\section{Limits and scaling of the Marangoni speed in an electron-beam melt pool}

\subsection{Premises and the scaling estimate}

A melt pool has radius $R$, depth $h$, density $\rho$, viscosity $\mu$ and $\nu=\mu/\rho$, all constant. Its surface is flat and the flow is steady, laminar and axisymmetric. The surface tension $\gamma$ falls with temperature, and the beam holds the centre hotter than the rim by $\Delta T$. Write $S=|d\gamma/dT|\,\Delta T$.

Let the surface speed be $U$ and let the motion occupy a layer of thickness $\delta\ll h$. Inertia balances viscous diffusion across the layer, and the thermal stress balances the shear:
\begin{equation}
\frac{\rho U^2}{R}\sim\frac{\mu U}{\delta^2},\qquad
\frac{S}{R}\sim\frac{\mu U}{\delta}.
\end{equation}
The first relation gives $\delta\sim\sqrt{\mu R/(\rho U)}$. Inserting it in the second gives $U\sim U_*$ with
\begin{equation}
U_*=\left(\frac{S^2}{\rho\mu R}\right)^{1/3}.
\label{eq:star}
\end{equation}

\subsection{Reduced problem and dimensional analysis}

To fix the prefactor, let the surface temperature be $T_c-\Delta T\,r^2/R^2$, and omit the influence of the side wall. With $z$ measured downward from the surface, continuity is satisfied by the radial velocity $r\phi'(z)$ and the downward velocity $-2\phi(z)$. The Navier--Stokes equations then reduce to
\begin{equation}
\nu\phi'''+2\phi\phi''-\phi'^2=P,\qquad
-\phi''(0)=Q=\frac{2}{\mu}\frac{S}{R^2},
\label{eq:ode}
\end{equation}
where the constant $P$ represents the radial pressure gradient. The surface rate is $a=\phi'(0)$, and the speed quoted below is $U=aR$ at the rim.

Evaporation removes liquid at a uniform speed $V$, replaced from below, so that $\phi(0)=V/2$. The vapour leaves with the tangential velocity of the surface and exerts no shear on it. The reduced problem contains $Q$, $\nu$, $h$ and $V$ alone, hence
\begin{equation}
a=(Q^2\nu)^{1/3}\,G\!\left(\mathcal R,\frac{V}{(Q\nu^2)^{1/3}}\right),
\qquad \mathcal R=\frac{Qh^3}{\nu}=\frac{2\rho S h^3}{\mu^2R^2}.
\end{equation}
Since $(Q^2\nu)^{1/3}R=2^{2/3}U_*$, a constant limit of $G$ reproduces Eq.~\eqref{eq:star}.

\subsection{Small $\mathcal R$: the viscous pool}

Take $V=0$ and a no-slip, impermeable bottom. Put $x=z/h$ and $\phi=Qh^2(f_0+\mathcal R f_1+\dots)$. The conditions are $f_0''(0)=-1$, $f_1''(0)=0$, and $f_i(0)=f_i(1)=f_i'(1)=0$. At leading order $f_0'''$ is constant, so
\begin{equation}
f_0=\tfrac14x(1-x)^2 .
\end{equation}
At the next order $f_1'''+2f_0f_0''-f_0'^2$ is constant. Three integrations and the boundary conditions give
\begin{equation}
f_1=-\frac{6x-16x^3+21x^5-14x^6+3x^7}{3360}.
\end{equation}
The surface slopes are $f_0'(0)=1/4$ and $f_1'(0)=-1/560$. Therefore
\begin{equation}
U=\frac{Sh}{2\mu R}\left(1-\frac{\mathcal R}{140}+O(\mathcal R^2)\right).
\label{eq:visc}
\end{equation}
The first effect of inertia is to slow the surface.

\subsection{Large $\mathcal R$: the inertial layer}

In the deep limit the radial motion vanishes below the layer, so $P=0$. Try
\begin{equation}
\phi=C\left[1-\psi\!\left(\sigma e^{-2Cz/\nu}\right)\right],\qquad
\psi(s)=\sum_{n\ge1}b_ns^n,\quad b_1=1 .
\end{equation}
Equation~\eqref{eq:ode} is satisfied term by term if, for $n\ge2$,
\begin{equation}
2n^2(n-1)b_n=-\sum_{k=1}^{n-1}\left[k^2-k(n-k)+(n-k)^2\right]b_kb_{n-k}.
\end{equation}
Define $p=\sum nb_n\sigma^n$, $q=\sum n^2b_n\sigma^n$ and $t=\sum n^3b_n\sigma^n$. The surface conditions become
\begin{equation}
V=2(1-\psi)C,\qquad a=\frac{2pC^2}{\nu},\qquad Q=\frac{4qC^3}{\nu^2},
\label{eq:param}
\end{equation}
with $\psi$ evaluated at $\sigma$. Without evaporation $\psi(\sigma_0)=1$. Twelve terms of the series give $\sigma_0=$ 1.1358; the twelfth term contributes a fraction 4 × 10⁻⁶ of $q$. Eliminating $C$ yields $Q=Ka_0^{3/2}\nu^{-1/2}$ with $K=\sqrt2\,q/p^{3/2}=$ 1.174, and thus
\begin{equation}
U_0=a_0R=\left(\frac{2}{K}\right)^{2/3}U_* .
\label{eq:inertial}
\end{equation}
The prefactor is 1.427. This confirms the exponents of Eq.~\eqref{eq:star} and supplies its coefficient for the parabolic temperature profile.

\subsection{Weak and strong evaporation from the deep pool}

For small $V$, vary Eq.~\eqref{eq:param} about $\sigma_0$ at fixed $Q$. This gives $\delta\ln C=-(t/3q)\,\delta\ln\sigma$ and $V/C_0=-2p\,\delta\ln\sigma$, where $C_0=\sqrt{a_0\nu/(2p)}$. At $\psi=1$ the differential equation requires $t=p^2/2$. Since $\delta\ln a=2\,\delta\ln C+(q/p)\,\delta\ln\sigma$,
\begin{equation}
U=U_0\left(1-\frac{\kappa}{2}\frac{V}{C_0}+\dots\right),\qquad
\kappa=\frac{q}{p^2}-\frac{p}{3q},
\label{eq:weak}
\end{equation}
with $\kappa=$ 0.455. Withdrawal of liquid thins the layer and lowers the speed.

For large $V$, integrate Eq.~\eqref{eq:ode} over the depth of the layer:
\begin{equation}
\nu Q=Va+3\int_0^\infty\phi'^2\,dz .
\end{equation}
At leading order $\phi'=a\,e^{-Vz/\nu}$, so the integral is $\frac{1}{2}\nu a^2/V$. Hence
\begin{equation}
U=\frac{2}{\rho R}\frac{S}{V}\left(1-\frac{3}{2}\frac{Q\nu^2}{V^3}+\dots\right).
\label{eq:strong}
\end{equation}
Viscosity has dropped out of the leading term: the thermal stress supplies the momentum carried off by the evaporating liquid.

\subsection{Crossovers}

A crossover is defined here as the point where two leading laws are equal. Equations~\eqref{eq:visc} and \eqref{eq:inertial} meet at
\begin{equation}
\mathcal R_\times=\frac{64}{K^2},\qquad
h_\times=\frac4K\sqrt{\frac{\nu}{a_0}} .
\end{equation}
The value is $\mathcal R_\times=$ 46.5. Equations~\eqref{eq:inertial} and \eqref{eq:strong} meet at
\begin{equation}
V_\times=K\sqrt{a_0\nu}=(K^2Q\nu^2)^{1/3}.
\end{equation}
The form of $\mathcal R$ shows that larger $S$, $\rho$ or $h$ leads towards the inertial layer, while larger $\mu$ or $R$ leads towards the viscous pool when the other parameters are fixed.

The deep-pool solution of Eq.~\eqref{eq:param} is compared in the figure with its two leading laws, $U=U_0$ and the leading term of Eq.~\eqref{eq:strong}, as $V$ varies at fixed $Q$, $\nu$ and $R$. The solution passes smoothly from one law to the other and stays below both. At $V=V_\times$, where the laws meet, the speed is 0.68 $U_0$.

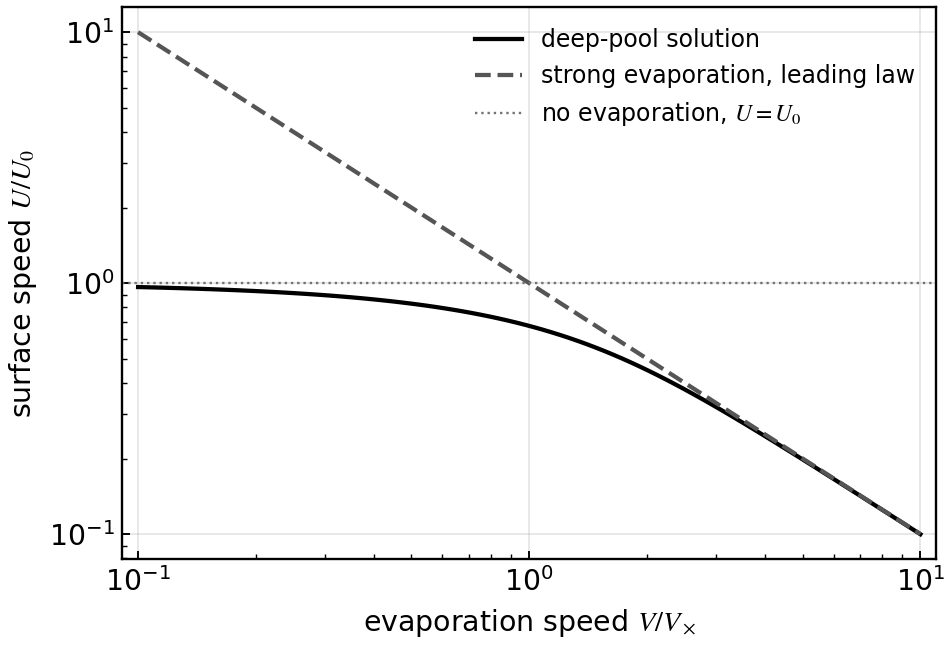

\subsection{Numbers for a model metal pool}

Consider a model molten-metal pool of radius 5 mm under a focused beam. The assumed parameters are $\rho=$ 8000 kg\,m$^{-3}$, $\mu=$ 0.005 Pa\,s, $|d\gamma/dT|=$ 0.0003 N\,m$^{-1}$\,K$^{-1}$, $\Delta T=$ 300 K, $h=$ 3 mm and $V=$ 0.02 mm\,s$^{-1}$. The results belong to this model.

The scaling estimate is $U_*=$ 0.343 m\,s$^{-1}$, with layer thickness $\sqrt{\mu R/(\rho U_*)}=$ 95.4 $\mu$m. The coefficient in Eq.~\eqref{eq:inertial} raises the speed to $U_0=$ 0.490 m\,s$^{-1}$. Here $\mathcal R=$ 6.22 × 10⁴, which exceeds $\mathcal R_\times$, so the pool lies on the inertial side.

Each row below varies one parameter and holds the others at their model values. The exponents are those of $U$ in the two leading laws without evaporation.

\begin{center}
\begin{tabular}{lccc}
\hline
Parameter & Inertial & Viscous & Crossover \\
\hline
$\Delta T$ & $2/3$ & $1$ & 0.224 K \\
$\mu$ & $-1/3$ & $-1$ & 0.183 Pa\,s \\
$\rho$ & $-1/3$ & $0$ & 5.97 kg\,m$^{-3}$ \\
$R$ & $-1/3$ & $-1$ & 183 mm \\
$h$ & $0$ & $1$ & 0.272 mm \\
\hline
\end{tabular}
\end{center}

The evaporation crossover is $V_\times=$ 9.19 mm\,s$^{-1}$, above the assumed $V$. Equation~\eqref{eq:weak} then lowers $U_0$ by the fraction 7.7 × 10⁻⁴.

In a closed pool of finite depth, volume conservation requires a return flow beneath the layer. Its mean radial rate, relative to the surface rate, has magnitude $C_0/(a_0h)=$ 0.020 when the layer is thin compared with $h$. The deep solution sets this ratio to zero; at fixed $a_0$ and $\nu$ it vanishes as $1/h$.